# Notes on $K_S(T)=K_S(0)-\dfrac{\gamma\delta_S}{V}H_{th}(T)$: what moves when one input moves

**The question.** A model of MgO is heated from 0 to 1500 K at zero pressure. One input is changed at a time: the Anderson–Grüneisen parameter, the Debye temperature, the temperature itself, the shape of the phonon spectrum, and the freedom to expand while heat is stored. Does the adiabatic bulk modulus $K_S$ rise or fall, and by how much?

**Note on "integrating gives".** Let $\alpha_V$ be the volume expansion coefficient, and let $V$, $C_p$ and $H_{th}$ refer to one mole of formula units. The definitions are

$$\delta_S=-\frac{1}{\alpha_V K_S}\left(\frac{\partial K_S}{\partial T}\right)_p,\qquad \alpha_V K_S=\frac{\gamma C_p}{V}.$$

Their product is $(\partial K_S/\partial T)_p=-(\gamma\delta_S/V)\,C_p$. If the group $b=\gamma\delta_S/V$ is constant, it leaves the integral, and $\int_0^T C_p\,dT'=H_{th}(T)$ gives the formula in the heading. The softening is therefore $\Delta(T)=K_S(0)-K_S(T)=bH_{th}(T)$.

**Note on the inputs.** The compiled values $C_{11}=$ 306 GPa, $C_{12}=$ 95 GPa and $\theta=$ 945 K (Råsander 2015, temperature not stated) are assigned to $T=0$. For a cubic crystal $K_S(0)=(C_{11}+2C_{12})/3=$ 165 GPa. The model further assumes $V=$ 11 cm³/mol, $\gamma=$ 1.5 and $\delta_S=$ 3. Heat is stored in phonons alone, and at first $H_{th}$ is replaced by the Debye energy at fixed volume,

$$E_{th}=6RT\,\frac{3}{x^3}\int_0^x\frac{y^3\,dy}{e^y-1},\qquad x=\frac{\theta}{T}.$$

**Note on "$T^4$ at low, linear at high temperature".** For $T\ll\theta$ three times the integral tends to $\pi^4/5$. For $T\gg\theta$ the integrand is expanded in $y$. Hence

$$E_{th}\to\frac{6\pi^4R}{5}\frac{T^4}{\theta^3},\qquad E_{th}=6R\left(T-\frac{3\theta}{8}+\frac{1}{5}\frac{(\theta/2)^2}{T}-\dots\right).$$

The limiting slope of $K_S$ is $-B$ with $B=6Rb=$ 20.4 MPa/K. At $T=\theta$ the slope has reached 0.952 of this limit. The straight line, continued back to $T=0$, meets the axis above $K_S(0)$ by $3B\theta/8=$ 7.23 GPa.

## Change 1: $\delta_S$ from 3 to 4

*Reasoning.* The stored heat does not contain $\delta_S$. Every softening grows by the same factor, 1.33, and $K_S$ falls at every $T>0$.

*Calculation.* At 1500 K the modulus goes from 141 GPa to 133 GPa.

## Change 2: $\theta$ multiplied by 1.1, all else held

*Reasoning.* $E_{th}$ is homogeneous of degree one in $T$ and $\theta$, so Euler's theorem gives, with $C=\partial E_{th}/\partial T$,

$$\theta\,\frac{\partial E_{th}}{\partial\theta}=E_{th}-TC.$$

A mode of characteristic temperature $t$ has a heat capacity proportional to $(z/\sinh z)^2$ with $z=\frac{1}{2}\,t/T$, which rises with $T$. So $C$ rises too, $E_{th}=\int_0^T C\,dT'<TC$, and the derivative is negative. Stiffer phonons store less heat, and $K_S$ rises.

The size follows from the two limits. At low temperature the softening is multiplied by 1.1$^{-3}=$ 0.751. At high temperature the rise of $K_S$ tends to $3B\,\delta\theta/8=$ 0.723 GPa, where $\delta\theta$ is the increase of $\theta$. It approaches this value from below, because $TC-E_{th}$ has the temperature derivative $T\,\partial C/\partial T>0$.

*Calculation.* At 100 K the softening is multiplied by 0.757, and $K_S$ rises by 11.3 MPa. At 1500 K it rises by 0.597 GPa. Between these two temperatures the absolute effect has grown, while the relative effect on the softening has shrunk.

## Change 3: the temperature doubled

*Reasoning.* Because $C$ rises with $T$, the second half of the heating stores more than the first. Doubling $T$ therefore more than doubles the softening, even where the curve is nearly straight: the line does not pass through the origin. In the $T^4$ regime the factor is 16. From 750 K to 1500 K the three-term expansion predicts 2.58.

*Calculation.* The full Debye integral gives a factor 15.8 from 50 K to 100 K, and 2.59 from 750 K to 1500 K.

## Change 4: another spectrum, the same straight line

**Note on "Varshni" and "Wachtman".** If all modes have one characteristic temperature $\theta_E$, then $E_{th}=6R\theta_E/(e^{\theta_E/T}-1)$, and the modulus takes Varshni's form

$$K_S=K_S(0)-\frac{s}{e^{\theta_E/T}-1},\qquad s=B\theta_E.$$

Wachtman's form, written here for $K_S$, is $K_S=K_S(0)-BT e^{-T_0/T}$. At high temperature the two softenings are

$$B\left(T-\frac{\theta_E}{2}+\frac{1}{3}\frac{(\theta_E/2)^2}{T}-\dots\right),\qquad B\left(T-T_0+\frac{1}{2}\frac{T_0^2}{T}-\dots\right).$$

Both share the Debye line if $\theta_E=3\theta/4=$ 709 K and $T_0=3\theta/8=$ 354 K. Then $s=$ 14.5 GPa.

*Reasoning.* With these choices the coefficients of $B\theta^2/T$ are 0.0500 for Debye, 0.0469 for Varshni and 0.0703 for Wachtman. On the hot side Varshni's $K_S$ therefore lies above Debye's, to this order by $B\theta^2/T$ times the difference of the first two coefficients, which is 38.0 MPa at 1500 K, and Wachtman's lies below. As $T\to0$ both replacements soften exponentially slowly, so both moduli end above the Debye curve with its $T^4$ law. Wachtman's curve must cross Debye's on the way.

*Calculation.* Softening $\Delta$ in GPa:

| $T$ (K) | Debye | Varshni | Wachtman |
|---|---|---|---|
| 50 | 0.00294 | 1.01 × 10⁻⁵ | 8.53 × 10⁻⁴ |
| 100 | 0.0464 | 0.0121 | 0.0590 |
| 300 | 1.62 | 1.50 | 1.88 |
| 1500 | 24.0 | 23.9 | 24.2 |

At 1500 K Debye and Varshni differ by 37.2 MPa. Wachtman's softening is the smaller one at 50 K and the larger one at 100 K, so the crossing lies between them.

## Change 5: the crystal expands while it stores heat

**Note on "$H_{th}$, not $E_{th}$".** Let $\gamma=-d\ln\theta/d\ln V$. The thermal free energy is also homogeneous of degree one in $T$ and $\theta$, so its volume derivative gives a thermal pressure $P_{th}=\gamma E_{th}/V$. For a small volume change $u$ from the state at $T=0$, the free energy gains $\frac{1}{2}K_S(0)u^2/V-P_{th}u$; at $T=0$ the isothermal and adiabatic moduli coincide. The minimum over $u$ is $-\frac{1}{2}\gamma^2E_{th}^2/(VK_S(0))$. Applying $H=G-T\,\partial G/\partial T$ at zero pressure gives, to second order in $P_{th}$,

$$H_{th}=E_{th}\left[1+\frac{\gamma^2\,(TC-E_{th}/2)}{VK_S(0)}\right].$$

*Reasoning.* Since $E_{th}<TC$, the correction is positive: the free crystal stores more heat, and $K_S$ falls further. At high temperature the added heat grows as $T^2$, so the straight line acquires a downward bend.

*Calculation.* With $b$ still held constant, the softening grows by 0.935 % at 300 K and by 5.45 % at 1500 K. The latter lowers $K_S$ by a further 1.31 GPa, to 140 GPa.

The lowering of $K_S$ by free expansion steepens as the crystal heats, while the rise caused by a higher $\theta$ levels off. The curves show Changes 2, 4 and 5 as differences from the fixed-volume Debye model, with $\gamma=$ 1.5, $\delta_S=$ 3 and $V=$ 11 cm³/mol held fixed, and with $\theta=$ 945 K except where it is multiplied by 1.1. Change 1 is left out because it would stretch the scale: it lowers $K_S$ by 7.99 GPa at 1500 K.

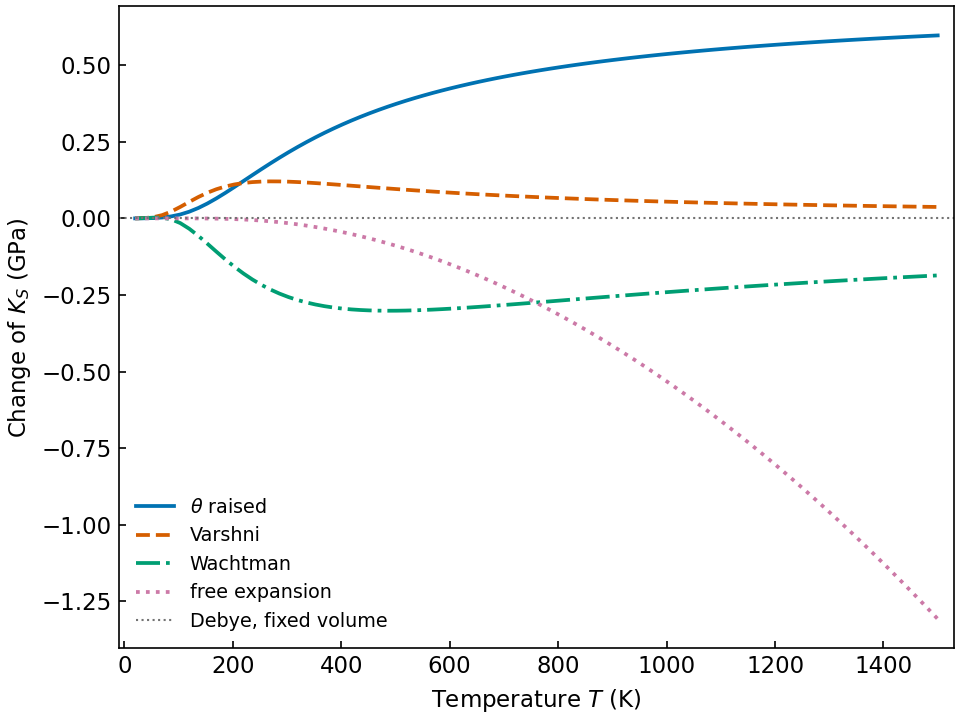

